Lateral trap position from source-drain reversal of telegraph noise

Statement

A trap in the gate oxide of a silicon pMOSFET captures and emits one hole and so switches the drain current between two levels. Let tc be the mean time for which it stays empty and te the mean time for which it holds the hole. The channel runs from terminal A to terminal B and has length L and width W. The trap lies at a distance y = ξL from A, with 0 < ξ < 1.

Potentials are measured from the body, which is held at zero. Their signs are reversed, so that u = −V_G is the gate drive, w = −V_d > 0 the drain bias and v = −V_ch the local channel voltage, where V_ch is the quasi-Fermi potential of the holes. Three bias conditions are compared.

Reference: v = 0 at A and at B, with gate drive u₀.
Forward: v = 0 at A, the source, and v = w at B.
Reversed: v = 0 at B, now the source, and v = w at A.

Let Df and Dr be the increases of u that restore the reference value of tc/te under forward and reversed bias. Then, in the limit w → 0,

y/L = Df/(Df + Dr),   (1)

with y measured from the forward source. The shifts of V_G itself are −Df and −Dr and give the same ratio. At finite w the ratio, written η below, differs from ξ by O(w).

The premises are these.

(a) The channel is gradual and uniform and has no series resistance. Its current is I = W G(u, v) dv/ds, where s is the distance from the source and the sheet conductance G is the same smooth positive function at every point.

(b) The trap exchanges holes with the channel point beneath it and with no other reservoir. The holes there are in local equilibrium at the lattice temperature T.

(c) ln(tc/te) is a smooth function Φ(u, v) of the gate drive and of the channel voltage at the trap. Its partial derivatives Φ_u and Φ_v are nonzero at the reference point.

Proof

Let v_t be the channel voltage at the trap. The current is the same at every s. Integrating it under forward bias from A to the trap and from A to B gives

∫[0 to v_t] G dv = ξ ∫[0 to w] G dv.

Over this range G is constant up to O(w), so v_t = ξw + O(w²). Under reversed bias the distance from the source is L − y, and v_t = (1 − ξ)w + O(w²).

A gate shift D restores the time ratio when Φ(u₀ + D, v_t) = Φ(u₀, 0). By the implicit function theorem D = κv_t + O(w²), with κ = −Φ_v/Φ_u. Hence

Df = κξw + O(w²),   Dr = κ(1 − ξ)w + O(w²).   (2)

The sum is κw + O(w²), and dividing Df by it proves (1). The energy of the trap, its depth and its coupling to the gate enter the first-order shifts through κ, which cancels.

The reversal has to interchange the terminals. Keeping A at zero and replacing w by −w at B gives the shift −Df to first order, so that the first-order sum vanishes.

Smallest model

The model has one channel site beneath the trap, two links that join this site to A and B, and a trap with two states.

The occupation probability f of the trap obeys the balance (1 − f)/tc = f/te. By premise (b) it is also the Fermi function 1/{1 + exp[(ε − μ)/kT]}. Here ε is the free energy of a hole on the trap, μ is the electrochemical potential of holes at the site, and k is Boltzmann's constant. Therefore

tc/te = exp[(ε − μ)/kT].

The model takes the depletion charge as fixed and pins the surface potential to the quasi-Fermi potential, so that the surface potential is const − v_t. The electrostatic potential varies linearly across the oxide. At the trap, a fraction γ of the oxide thickness from the channel, it is const − (1 − γ)v_t − γu. With q the elementary charge, ε is a constant plus q times this potential, and μ = const − qv_t. For u = u₀ + D it follows that

tc/te = (tc/te)₀ exp[−qγ(D − v_t)/kT],   (3)

where the subscript 0 marks the reference value. Restoration means D = v_t, so the model has κ = 1, and its shifts do not depend on γ or T.

The hole charge per area is C_ox Ω, where C_ox is the oxide capacitance per area and

Ω = U + D − v

is the local overdrive. U > 0 is the amount by which u₀ exceeds the threshold drive. With a constant mobility, WG = KΩ, where K is the product of mobility, W and C_ox.

Ohmic links

First fix the link conductances at their reference values, g₁ = KU/y towards A and g₂ = KU/(L − y) towards B. Current conservation at the site reads g₁v_t = g₂(w − v_t) under forward bias and g₂v_t = g₁(w − v_t) under reversed bias. With D = v_t,

Df = wg₂/(g₁ + g₂) = ξw,   Dr = wg₁/(g₁ + g₂) = (1 − ξ)w.   (4)

These shifts satisfy (1) at every w.

For arbitrary g₁ and g₂ the same equations give η = (1/g₁)/(1/g₁ + 1/g₂), the fraction of the total resistance that lies between A and the trap. Adding at each terminal a series resistance equal to ρ times the channel resistance thus gives η = (ξ + ρ)/(1 + 2ρ), which moves the estimate towards the centre.

Links that follow the charge

Now let each link conduct according to the mean of the overdrives at its two ends, and take w < U. Since dv = −dΩ, this is the same as integrating I = KΩ dv/ds along the link. With Ω_A, Ω_t and Ω_B the overdrives at A, the site and B, the current from A to B is

K(Ω_A² − Ω_t²)/(2y) = K(Ω_t² − Ω_B²)/[2(L − y)],

so that

Ω_t² = (1 − ξ)Ω_A² + ξΩ_B².

Restoration, D = v_t, means Ω_t = U. Under forward bias Ω_A = U + Df and Ω_B = U + Df − w, and completing the square gives

(U + Df − ξw)² = U² − ξ(1 − ξ)w².

The bracket on the left is a weighted mean of the two end overdrives, so the positive root applies. Reversal replaces ξ by 1 − ξ and leaves the right side unchanged. Hence

Df = ξw − δ,   Dr = (1 − ξ)w − δ,
δ = U − √[U² − ξ(1 − ξ)w²].   (5)

The overdrive at the drain is positive when U² > (1 − ξ)w² under forward bias and when U² > ξw² under reversed bias. Both conditions follow from w < U.

The error of the ratio is

η − ξ = (2ξ − 1)δ/(w − 2δ),   (6)

and its expansion for small w is

η = ξ + ξ(1 − ξ)(2ξ − 1)w/(2U) + O(w²/U²).   (7)

Numbers

Take a model device at 300 K with the assumed parameters L = 200 nm, y = 60 nm, γ = 0.25 and U = 400 mV, so that ξ = 0.3000. By (3), tc/te falls by a factor e for every 103 mV of added gate drive.

With ohmic links and w = 50 mV at unshifted gate, tc/te rises by a factor 1.16 under forward bias and 1.40 under reversed bias. The restoring shifts (4) are Df = 15.0 mV and Dr = 35.0 mV, both towards more negative V_G. They give η = 0.3000.

With links that follow the charge, (5) gives the values below. The last column is (7) through first order in w.

w (mV) | Df (mV) | Dr (mV) | η | first order
10 | 2.97 | 6.97 | 0.2989 | 0.2989
50 | 14.34 | 34.34 | 0.2946 | 0.2948
100 | 27.37 | 67.37 | 0.2889 | 0.2895
200 | 49.36 | 129.36 | 0.2762 | 0.2790

At w = 50 mV the ratio places the model's trap at 58.9 nm instead of 60 nm.

Comparison with the general statement

The ohmic shifts (4) are the first-order terms of (2) with κ = 1. The shifts (5) have the same first-order terms and show that the remainder in (2) is −δ for both directions.

From (5), 0 < δ ≤ w²/(4U) < w/4, so the denominator of (6) is positive. A finite drain bias therefore displaces η towards the nearer terminal, and a trap at the centre is located without error. The first-order error in (7) is largest at ξ = 1/2 ± 1/(2√3), where its magnitude is w/(12√3 U).

The displacement (6) of η towards the nearer terminal, here A, is plotted against the drain bias for the model device with ξ = 0.3 and U = 400 mV. Ohmic links give η = ξ at every w, whereas links that follow the charge give this value only as w → 0. The first-order form (7) follows the initial fall and underestimates the error at larger bias, giving 0.2790 instead of 0.2762 at w = 200 mV.

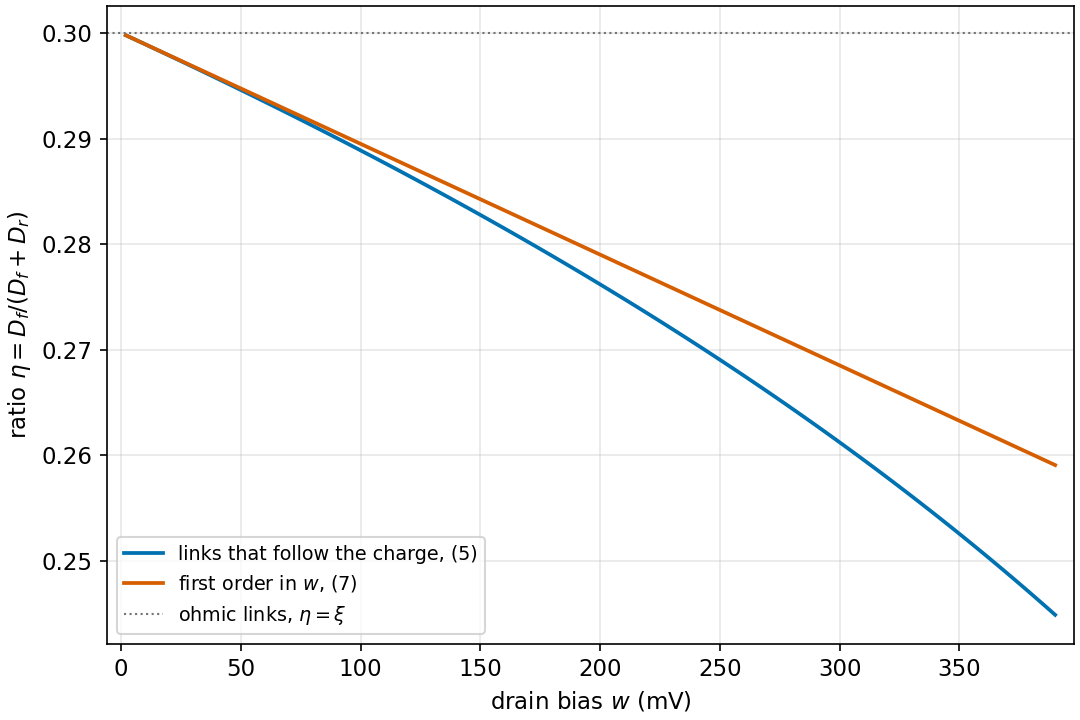

Because δ is common to both shifts, it cancels in their difference:

ξ = 1/2 + (Df − Dr)/(2w).   (8)

Equation (8) holds for every w < U and rests on the model, including its value κ = 1. Equation (1) holds in the limit w → 0 for any G and Φ that satisfy premises (a) to (c).